# Square-root enhancement of SiGe growth from dichlorosilane

## Premises and notation

A $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ layer grows in steady state, at fixed temperature, from dichlorosilane ($\mathrm{SiH_2Cl_2}$, DCS) and germane ($\mathrm{GeH_4}$) in hydrogen.

- $x$ is the atomic fraction of Ge in the material being deposited, $0<x<1$.
- $p_G$ and $p_D$ are the partial pressures of germane and DCS at the surface.
- Each incorporated atom is taken to add the same volume. The thickness growth rate $R$ is then proportional to the net atom flux and splits into $R_{\rm Ge}=xR$ and $R_{\rm Si}=(1-x)R$.

Two laws are taken as premises:

$$R_{\rm Ge}=a\,p_G, \tag{1}$$

$$\frac{x^2}{1-x}=\rho,\qquad \rho\equiv K\,\frac{p_G}{p_D}. \tag{2}$$

The coefficients $a$ (rate per pressure) and $K$ (dimensionless) are positive and independent of $x$ and of the pressures. HCl is taken to be too weak to alter either law.

## Problem 1. The silicon part

Find $R$ and $R_{\rm Si}$ in terms of $x$ and the pressures. Show that the result for $R_{\rm Si}$ can replace (2) as a premise.

**Solution.** From $R_{\rm Ge}=xR$ and (1),

$$R=\frac{a\,p_G}{x}. \tag{3}$$

Hence $R_{\rm Si}=a\,p_G(1-x)/x$. Law (2) rearranges to $p_G(1-x)/x=p_Dx/K$, so

$$R_{\rm Si}=b\,p_D\,x,\qquad b\equiv\frac{a}{K}. \tag{4}$$

The silicon rate per unit DCS pressure is proportional to the Ge fraction.

Conversely, divide (1) by (4):

$$\frac{x}{1-x}=\frac{R_{\rm Ge}}{R_{\rm Si}}=\frac{a\,p_G}{b\,p_D\,x}.$$

Multiplication by $x$ returns (2). Given (1), the second power of $x$ in (2) is thus equivalent to the statement that Ge speeds up the incorporation of Si in proportion to $x$.

## Problem 2. The composition

Solve (2) for $x$ and expand for small $\rho$.

**Solution.** The left side of (2) has the derivative $x(2-x)/(1-x)^2>0$ and rises from 0 to infinity on $0<x<1$. Each $\rho>0$ therefore fixes one composition. It is the positive root of $x^2+\rho x-\rho=0$:

$$x=\frac{\sqrt{\rho^2+4\rho}-\rho}{2}. \tag{5}$$

Write this as $x=\sqrt{\rho}\,\sqrt{1+\rho/4}-\rho/2$ and expand the second root:

$$x=\sqrt{\rho}-\frac{\rho}{2}+\frac{\rho^{3/2}}{8}+O(\rho^{5/2}).$$

Small $x$ means small $\rho$, and there $x\simeq\sqrt{Kp_G/p_D}$. The pressures enter the composition through their ratio.

## Problem 3. The square-root law

Find the small-$x$ limit of $R$, its error at finite $x$, and the full dependence of $R$ on the pressures.

**Solution.** Multiply (3) by (4). The factor $x$ cancels:

$$R\,R_{\rm Si}=R_*^2,\qquad R_*\equiv a\sqrt{\frac{p_G\,p_D}{K}}=b\,p_D\sqrt{\rho}. \tag{6}$$

Insert $R_{\rm Si}=(1-x)R$:

$$R=\frac{R_*}{\sqrt{1-x}},\qquad R_{\rm Si}=R_*\sqrt{1-x}. \tag{7}$$

Thus $R_{\rm Si}<R_*<R$, and both ratios $R/R_*$ and $R_{\rm Si}/R_*$ tend to 1 as $x\to0$:

$$\boxed{R\simeq a\sqrt{\frac{p_G\,p_D}{K}}\qquad (x\ll1)}$$

At fixed $p_D$ the Ge part is linear in $p_G$. The square root belongs to the Si part, which follows $x\simeq\sqrt{\rho}$ through (4).

By (7), the square-root law falls short of $R$ by the fraction

$$\delta=1-\frac{R_*}{R}=1-\sqrt{1-x}. \tag{8}$$

A tolerance $\delta\le\varepsilon$, with $0<\varepsilon<1$, requires $x\le2\varepsilon-\varepsilon^2$. For $\varepsilon$ = 0.05 the bound on $x$ is 0.0975.

To eliminate $x$, put $R_{\rm Si}=R-a\,p_G$ in (6). The positive root of $R(R-a\,p_G)=R_*^2$ is

$$R=\frac{a\,p_G}{2}+\sqrt{R_*^2+\left(\frac{a\,p_G}{2}\right)^2}. \tag{9}$$

Since $a\,p_G=R_*\sqrt{\rho}$,

$$\frac{R}{R_*}=1+\frac{\sqrt{\rho}}{2}+\frac{\rho}{8}+O(\rho^2).$$

The first correction adds half the Ge part: $R\simeq R_*+a\,p_G/2$.

## Problem 4. Reaction orders

Find the orders $n_G=\partial\ln R/\partial\ln p_G$ and $n_D=\partial\ln R/\partial\ln p_D$, each with the other pressure fixed. How many extra Si atoms accompany one extra Ge atom when $p_G$ is raised slightly?

**Solution.** Take the logarithm of (2) and differentiate:

$$d\ln\rho=\left(2+\frac{x}{1-x}\right)d\ln x=\frac{2-x}{1-x}\,d\ln x.$$

Also $d\ln\rho=d\ln p_G-d\ln p_D$, and (3) gives $d\ln R=d\ln p_G-d\ln x$. Therefore

$$n_G=\frac{1}{2-x},\qquad n_D=\frac{1-x}{2-x}. \tag{10}$$

Both orders tend to 1/2 as $x\to0$. As $x\to1$, $n_G\to1$ and $n_D\to0$. Their sum is 1: scaling both pressures by a common factor scales $R$ by that factor and leaves $x$ unchanged.

At fixed $p_D$, $\partial R/\partial p_G=n_GR/p_G=a/[x(2-x)]$, while $\partial R_{\rm Ge}/\partial p_G=a$. The number of extra Si atoms per extra Ge atom is

$$g=\left(\frac{\partial R_{\rm Si}}{\partial R_{\rm Ge}}\right)_{p_D}=\frac{1}{x(2-x)}-1=\frac{(1-x)^2}{x(2-x)}. \tag{11}$$

Because $x(2-x)=1-(1-x)^2$, the condition $g>1$ reads $(1-x)^2>1/2$. Below $x=1-1/\sqrt2$ = 0.293, added germane deposits more extra silicon than extra germanium.

## Problem 5. Enhancement over pure silicon

By (9), $R\to0$ as $p_G\to0$, so laws (1) and (2) contain no growth of pure silicon. To supply a reference rate, keep (1) and extend (4) to

$$R_{\rm Si}=b\,p_D\,(x+x_0),$$

with a constant $x_0>0$. Without germane the rate is then $R_0=b\,p_Dx_0$. Find where the square-root law holds in this extended model, and the enhancement $R/R_0$.

**Solution.** The ratio $R_{\rm Ge}/R_{\rm Si}=x/(1-x)$ now gives

$$\frac{x(x+x_0)}{1-x}=\rho,\qquad x=\frac{\sqrt{(\rho+x_0)^2+4\rho}-(\rho+x_0)}{2}. \tag{12}$$

The total rate has two forms, $R=a\,p_G/x$ and $R=b\,p_D(x+x_0)/(1-x)$. Their product, and the second form divided by $R_0$, give

$$R=R_*\sqrt{\frac{1+x_0/x}{1-x}},\qquad \frac{R}{R_0}=\frac{1+x/x_0}{1-x}. \tag{13}$$

In the window $x_0\ll x\ll1$ the square-root law holds, and the enhancement is

$$\frac{R}{R_0}\simeq\frac{R_*}{R_0}=\frac{1}{x_0}\sqrt{\frac{K\,p_G}{p_D}}.$$

In the limit $p_G\to0$, (12) gives $x\simeq\rho/x_0$. Then $R=a\,p_G+b\,p_D(x+x_0)$ starts linearly:

$$R\simeq R_0+\left(1+\frac{1}{x_0}\right)a\,p_G.$$

Setting $x_0=0$ in (12) and in the first relation of (13) restores (5) and (7).

## Problem 6. An operating point at 20 Torr

A layer with $x$ = 0.25 is grown at a total pressure $P$ of 20 Torr, with HCl too weak to alter (1) and (2). Take an ideal gas with the feed composition at the surface, so that each partial pressure is the mole fraction times $P$. Assume the model parameters $K$ = 2 and $a$ = 0.05 nm/(s Pa), and a DCS mole fraction of 0.01. Results that rest on these values are the model's.

(a) Find the germane pressure.

(b) Find the rates and the time needed for 50 nm.

(c) Compare with the square-root law.

(d) At the same pressures, add the channel of Problem 5 with an assumed $x_0$ = 0.005.

**Solution.**

(a) With $x=1/4$, law (2) gives $\rho=(1/16)/(3/4)=1/12$. The total pressure is 2670 Pa, so $p_D$ = 26.7 Pa. Then $p_G=\rho\,p_D/K$ = 1.11 Pa, a germane mole fraction of 4.17 × 10⁻⁴.

(b) From (1), $R_{\rm Ge}$ = 0.0556 nm/s. From (4), $R_{\rm Si}$ = 0.167 nm/s. Their sum agrees with (3): $R=4a\,p_G$ = 0.222 nm/s. The layer takes 225 s.

(c) From (6), $R_*$ = 0.192 nm/s. By (8) the shortfall is $\delta=1-\sqrt3/2$, or 13.4 %, whatever the values of $a$ and $K$. It exceeds the tolerance of Problem 3. The corrected form $R_*+a\,p_G/2$ gives 0.220 nm/s, which is 0.897 % low and within that tolerance.

(d) Equation (12) gives $x$ = 0.248, and (13) gives $R$ = 0.224 nm/s, which is 0.860 % above the result of (b). The pure-silicon rate is $R_0$ = 0.00333 nm/s, so germane enhances the growth rate by a factor of 67.2.

The rate of the extended model runs close to the square-root law only at intermediate germane pressures, where $x_0\ll x\ll1$, as the plot of $R$ against $p_G$ shows for $p_D$ = 26.7 Pa and the assumed $a$, $K$ and $x_0$. At low $p_G$ it levels off at $R_0$, while the rate (9) keeps falling along $R_*$. At high $p_G$ both rates rise above $R_*$ toward linear growth in $p_G$, and the operating point lies near the start of this bend.

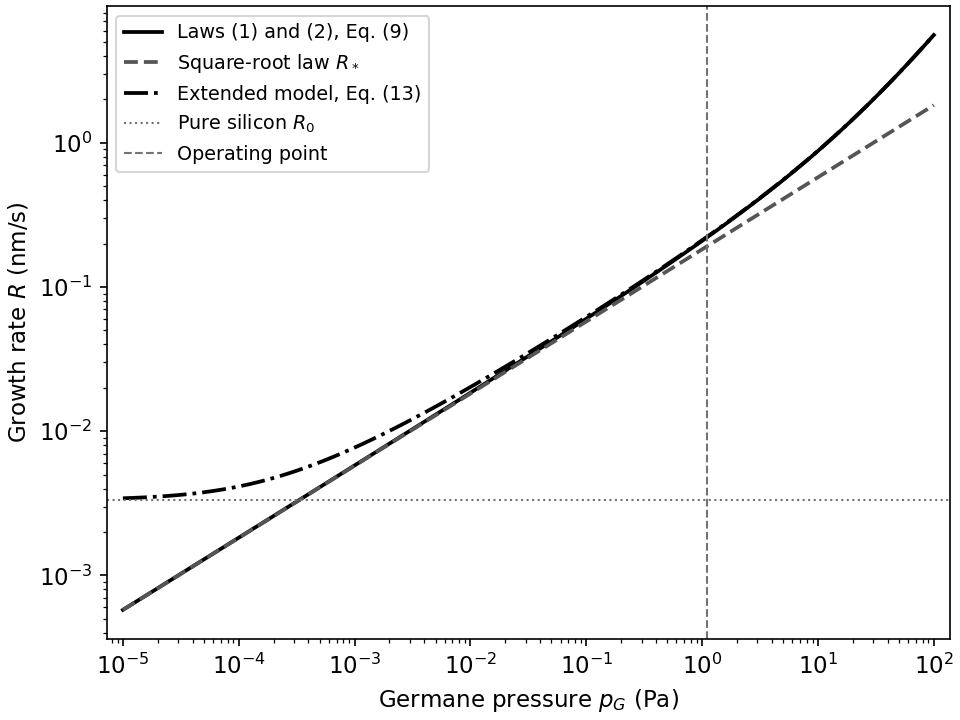

## Problem 7. Response of the operating point

Return to laws (1) and (2) at the operating point of Problem 6.

(a) Find the orders and the gain $g$.

(b) Multiply $p_G$ by a factor $f$ at fixed $p_D$ and follow $x$ and $R$.

(c) Double the growth rate while keeping $x$ = 0.25 and $P$ = 20 Torr.

**Solution.**

(a) At $x=1/4$, (10) and (11) give $n_G=4/7$, $n_D=3/7$ and $g=9/7$. A small rise in germane pressure adds nine Si atoms for every seven extra Ge atoms.

(b) Now $\rho=f/12$. Equations (5), (3), (6) and (10) give:

| $f$ | $x$ | $R$ (nm/s) | $R_*$ (nm/s) | $n_G$ |
|---|---|---|---|---|
| 1/16 | 0.0696 | 0.0499 | 0.0481 | 0.518 |
| 1/4 | 0.134 | 0.103 | 0.0962 | 0.536 |
| 1 | 0.250 | 0.222 | 0.192 | 0.571 |
| 2 | 0.333 | 0.333 | 0.272 | 0.600 |
| 4 | 0.434 | 0.512 | 0.385 | 0.639 |

For $f=2$, $\rho=1/6$ and (5) gives $x=1/3$. The Ge part doubles, the Si part grows by the factor $4/3$, and the total grows by $3/2$, against $\sqrt2$ = 1.41 from the square-root law. These ratios follow from the starting composition and do not depend on the assumed $a$, $K$ or $p_D$.

(c) Fixed $x$ requires fixed $p_G/p_D$ by (2), and doubled $R$ then requires doubled $p_G$ by (3). Both reactant pressures must be doubled at the expense of hydrogen, to $p_D$ = 53.3 Pa and $p_G$ = 2.22 Pa. The model layer then grows at 0.444 nm/s with $x$ = 0.25 at 20 Torr.